Dear colleague,

To first order in density, a uniform slab of resonant atoms of thickness L, lit at normal incidence, has its line shifted by

Δ = −D + (3/4) D [1 − sin(2kL)/(2kL)],   (1)

D = |Δ_LL| = n d²/(3ε₀ħ) = πnΓ/k³.

This is the collective Lamb shift of Friedberg, Hartmann and Manassah. Here n is the number density, Δ_LL = −D is the Lorentz–Lorenz shift, and a negative shift is to the red. I derive (1) once from the interactions of atom pairs and once from Maxwell's equations, state what each route assumes, and then carry the result over to your stack of Sr planes.

Conventions

I use SI units and fields that vary as e^(−iωt). Each atom is at rest and has a J = 0 → J′ = 1 line with angular frequency ω₀, dipole matrix element d to each upper sublevel, and natural full width Γ = k³d²/(3πε₀ħ), which gives the second form of D. The wave number k = ω₀/c = 2π/λ is held fixed across the line. With the detuning δ = ω − ω₀ and ξ = δ + iΓ/2, a weak field E induces the dipole p = αE, where α = −d²/(ħξ).

The slab fills 0 < z < L, is unbounded sideways and has vacuum on both sides. The incident field E₀e^(ikz) is polarized along x, and the mean transmitted field is tE₀e^(ikz). I abbreviate u = kL, A = 3Du/2 and sinc y = (sin y)/y.

Route 1: summing over pairs of dipoles

The field at displacement r from a dipole p is G(r)p/ε₀, where G is the tensor (k² + ∇∇) e^(ikr)/(4πr) for r > 0. With θ the angle between r and the x axis,

G_xx = [e^(ikr)/(4π)] [k² sin²θ/r + (3cos²θ − 1)(1/r³ − ik/r²)].   (2)

Each atom j is polarized by the incident wave and by all the other atoms l, so

ξ p_j = −(d²/ħ) E₀ e^(ikz_j) e_x + Σ_l H_jl p_l.   (3)

Here e_x is the unit vector along x, H_jl = −(3D/n) G(r_j − r_l) and H_jj = 0. I take the density of pairs to be n² at separations above a small radius b and zero below it, and let b → 0.

The first step is the integral S(s) of G_xx over a plane at distance s along z from the observation point. The azimuthal average replaces cos²θ by (1 − s²/r²)/2, and the area element is 2πr dr. The integrand in r becomes

(1/4) e^(ikr) [k²(1 + s²/r²) + (1 − 3s²/r²)(1/r² − ik/r)],

which is the derivative of

F(r) = (1/4) e^(ikr) [−ik − 1/r + s²(1/r³ − ik/r²)].

An infinitesimal positive imaginary part of k removes the upper limit. For |s| > b the lower limit is r = |s|, and

S(s) = −F(|s|) = (ik/2) e^(ik|s|).   (4)

For |s| < b the plane cuts the excluded sphere, the lower limit is r = b, and S(s) = −F(b). Integrated over −b < s < b, this gives e^(ikb)(1 + 2ikb)/3, which tends to 1/3. In the limit b → 0, therefore, S is the plane wave (4) plus a contact term, a Dirac function at s = 0 of weight 1/3.

The second step connects the dipoles to the transmission. For N atoms, with nL of them per unit area, (4) gives the laterally averaged field behind the slab:

t = 1 + [ik/(2ε₀E₀)] (nL/N) ⟨Σ_j e^(−ikz_j) e_x·p_j⟩,

where the brackets average over positions. Let ψ be the normalized collective state with components e_x e^(ikz_j)/√N. Solving (3) for the dipoles and expanding at large detuning gives

t = 1 − iA f,

f = ⟨ψ†(ξ − H)⁻¹ψ⟩ = 1/ξ + Λ/ξ² + ⟨ψ†H²ψ⟩/ξ³ + …,   (5)

with Λ = ⟨ψ†Hψ⟩.

The real part of Λ is the centroid of the extinction spectrum X(δ) = Re(1 − t) = −A Im f. To see this, note that by causality f is analytic in the upper half of the δ plane, and that at large δ it behaves as 1/δ + (Λ − iΓ/2)/δ². Deform the interval −δ₁ < δ < δ₁ into the upper half circle. As δ₁ grows, the integral of f tends to −iπ, and that of δf to 2δ₁ − iπ(Λ − iΓ/2). The imaginary parts give ∫X dδ = πA and ∫δX dδ = πA Re Λ, with symmetric limits, and their ratio is Re Λ.

The third step evaluates Λ. Averaging the double sum over the pair density gives

Λ = −(3D/L) ∫∫ e^(−iks) S(s) dz dz′,   s = z − z′,   (6)

with z and z′ both running from 0 to L. The contact term contributes −D. For s > 0 the source lies upstream, the phases of the two factors cancel, and the region has area L²/2. For s < 0 the phases add to 2k|s|, and each separation occurs with weight L − |s|:

∫₀^L (L − |s|) e^(2ik|s|) d|s| = (1 + 2iu − e^(2iu))/(4k²).

Collecting the three pieces,

Λ = −D − (3iD/2) [u/2 + (1 + 2iu − e^(2iu))/(4u)]

= −D + (3D/4)(1 − sinc 2u) − (3iD/4)(u + sin²u/u).   (7)

The real part is (1). The upstream sources contribute a purely imaginary term, so the whole thickness dependence of the shift comes from the light scattered backwards.

Route 2: transmission through a dielectric plate

Now replace the atoms by a continuous polarization P. The field acting on an atom is the Lorentz local field E + P/(3ε₀), the field at the centre of a small spherical cavity. Then P = nα[E + P/(3ε₀)], and since nα/ε₀ = −3D/ξ, the susceptibility χ = P/(ε₀E) is

χ = −3D/(ξ + D).   (8)

The refractive index is m = √(1 + χ), on the branch that tends to 1 at low density.

In units of E₀ the field is e^(ikz) + ρe^(−ikz) in front of the plate, Be^(imkz) + Ce^(−imkz) inside it, and te^(ikz) behind it. The field and its z derivative are continuous at both faces. At z = L these conditions give

B = t e^(i(1−m)u) (m + 1)/(2m),   C = t e^(i(1+m)u) (m − 1)/(2m).

At z = 0, eliminating ρ gives (1 + m)B + (1 − m)C = 2. With q = (m − 1)/(m + 1), the solution is

t = e^(i(m−1)u) (1 − q²)/(1 − q² e^(2imu)).   (9)

A shift of first order in density appears in ln t at second order, because the strength of the line is itself proportional to n. Using m − 1 = χ/2 − χ²/8 + … and q² = χ²/16 + …,

ln t = iuχ/2 − iuχ²/8 + (e^(2iu) − 1)χ²/16 + O(χ³).

From (8), χ = −3D/ξ + 3D²/ξ² + …, so

ln t = −3iuD/(2ξ) + (D²/ξ²) [3iu/2 − 9iu/8 + (9/16)(e^(2iu) − 1)] + O(D³).

Taking out the factor −iA = −3iuD/2 turns this into

ln t = −iA (1/ξ + Λ′/ξ²) + O(D³) = −iA/(ξ − Λ′) + O(D³),

Λ′ = −D + 3D/4 + (3iD/(8u)) (e^(2iu) − 1).   (10)

The three terms of Λ′ come, in order, from the local field, from the curvature of the square root in m, and from the reflections at the two faces. The real part of the third is −(3D/4) sinc 2u, so Re Λ′ is again the Δ of (1).

To this order the optical depth is a Lorentzian,

−ln|t|² = AΓ′/[(δ − Δ)² + Γ′²/4],   Γ′ = Γ + (3D/2) sin²u/u,

and your transmission minimum lies at δ = Δ. Exponentiating (10) gives t = 1 − iA[1/ξ + (Λ′ − iA/2)/ξ² + …]. Since Λ′ − iA/2 equals the Λ of (7), the two routes agree in the imaginary part as well.

What each route assumes

Both routes assume a weak drive, atoms at rest with an isotropic polarizability, a fixed k, normal incidence, and a uniform slab with sharp faces in vacuum. Both contain a sphere: the excluded volume in Route 1 and the Lorentz cavity in Route 2. Its shape is a premise. If Route 1 excluded all pairs with |s| < b, whatever their lateral distance, S would vanish in that range and the term −D would be absent.

Route 1 assumes that positions are uncorrelated outside the sphere, with kb → 0 and b/L → 0. It makes no expansion in density: Λ is linear in n because it is a sum over pairs divided by N. What it delivers is the centroid of the extinction. It does not locate the peak, which depends on the higher terms of (5) too. The next of them, ⟨ψ†H²ψ⟩, contains the products H_jl H_lj, in which light goes from one atom to another and back, and their average is also of first order in n.

Route 2 assumes a continuous medium in which every atom feels the mean local field. This premise omits the repeated scattering within a pair: (8) and (9) depend on D and ξ through the ratio D/ξ, so their ξ⁻³ term in t is of order n³, whereas those products contribute to it at order n². The expansion further assumes |χ| ≪ 1 and |χ|u ≪ 1 at resonance, that is, D ≪ Γ and Du ≪ Γ. In return this route delivers the line shape and the position of the transmission minimum. Reading (1) as a centroid thus rests on the pair distribution, and reading it as a transmission minimum rests on the continuum premise and low density.

Thin and thick slabs

For u → 0, sinc 2u → 1 and Δ → −D. For u ≫ 1, sinc 2u → 0 and Δ → −D/4; in Route 2 this limit means 1 ≪ u ≪ Γ/D. In between, the shift oscillates. At its stationary points tan 2u = 2u and |sinc 2u| = 1/√(1 + 4u²), so the first maximum is the highest. It lies at L = 0.358 λ, where Δ = −0.0871 D. A uniform slab is therefore shifted to the red at every thickness.

For your Sr line at λ = 689 nm I take a model atom with the J = 0 → J′ = 1 structure above, an assumed width Γ/2π = 7.5 kHz and an assumed density n = 1.0 × 10¹² cm⁻³. The numbers that follow belong to this model. They give D/Γ = 0.00414 and D/2π = 31.1 Hz. For four thicknesses, here is Δ/2π from (1), followed by the position of the minimum of |t|² found numerically from (8) and (9) without expansion:

L = 50 nm: -28.0 Hz and -28.0 Hz
L = 150 nm: -11.1 Hz and -11.3 Hz
L = 250 nm: -2.7 Hz and -3.2 Hz
L = 2000 nm: -7.2 Hz and -7.5 Hz

The first-order shift (1), drawn as a curve against L, is compared in the figure with these four numerical transmission minima, at fixed λ = 689 nm and D/2π = 31.1 Hz. The curve rises from −D to its highest value at L = 246 nm, still on the red side, and then oscillates about −D/4 with decreasing amplitude. The minima found without expansion lie close to it at all four thicknesses.

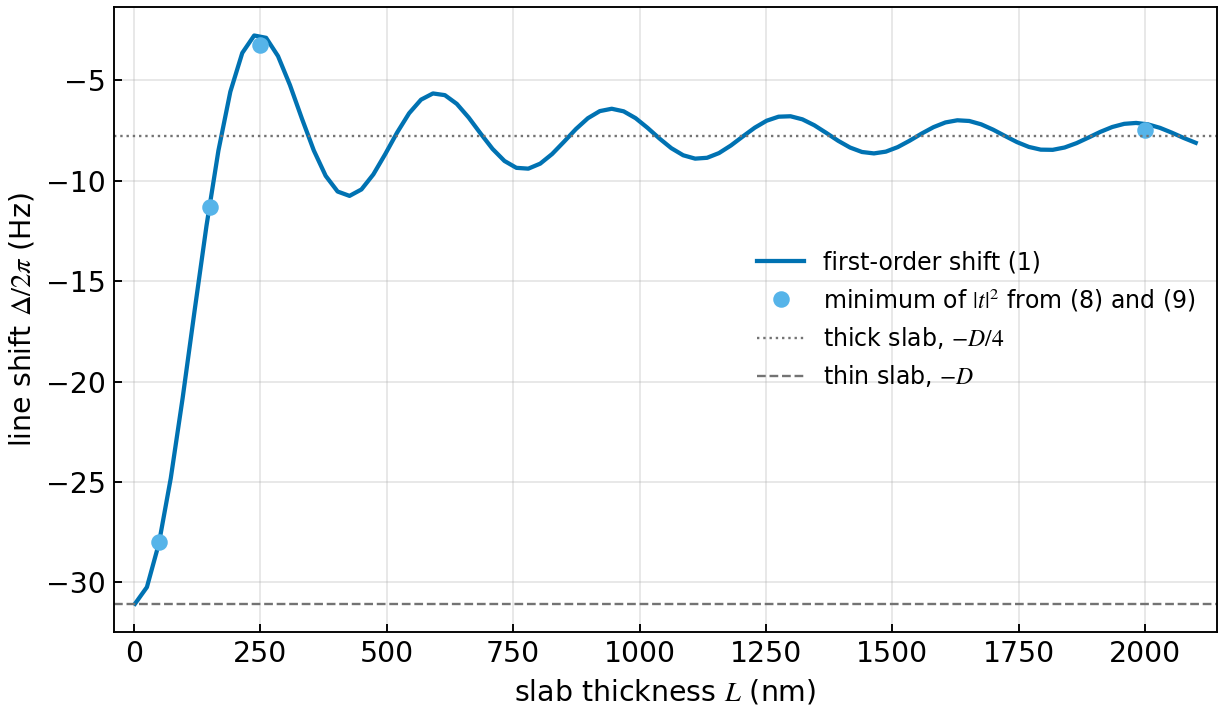

Your stack of planes

I model the stack as M layers of thickness w and period a ≥ w, each a uniform gas with b ≪ w. At mean density n the density inside a layer is na/w, so I define D₀ = Da/w. Equation (6) then holds with D/L replaced by D₀/(Mw) and with both integrals running over the layers.

Pairs within one layer give (1) with D₀ and w in place of D and L. For pairs in different layers, the real part comes from s < 0, with the kernel [3D₀k/(2Mw)] sin(2k|s|). Two layers j periods apart give ∫∫ sin(2k|s|) dz dz′ = w² sinc²(kw) sin(2jka), and there are M − j such pairs of layers. The centroid is therefore

Δ_stack = D₀ [−1 + (3/4)(1 − sinc 2kw) + (3/2) kw sinc²(kw) Q],   (11)

Q = Σ_j (1 − j/M) sin(2jka) = [sin 2ka − sin(2Mka)/M]/(4 sin²ka),

where j runs from 1 to M − 1. For w = a the layers merge, the last term in the bracket becomes (3/4)(sinc 2ka − sinc 2Mka), and (11) reduces to (1) with L = Ma. For a = λ/2 every sine in the sum vanishes, and the shift is that of a single layer for any M.

With assumed values M = 5, a = 400 nm and w = 100 nm, (11) gives Δ_stack/2π = +60.3 Hz, a blue shift. The uniform slab with the same mean density and L = Ma has Δ/2π = -7.2 Hz. Layering can thus reverse the sign, so use (1) when your planes merge into a uniform slab and (11) when gaps separate them.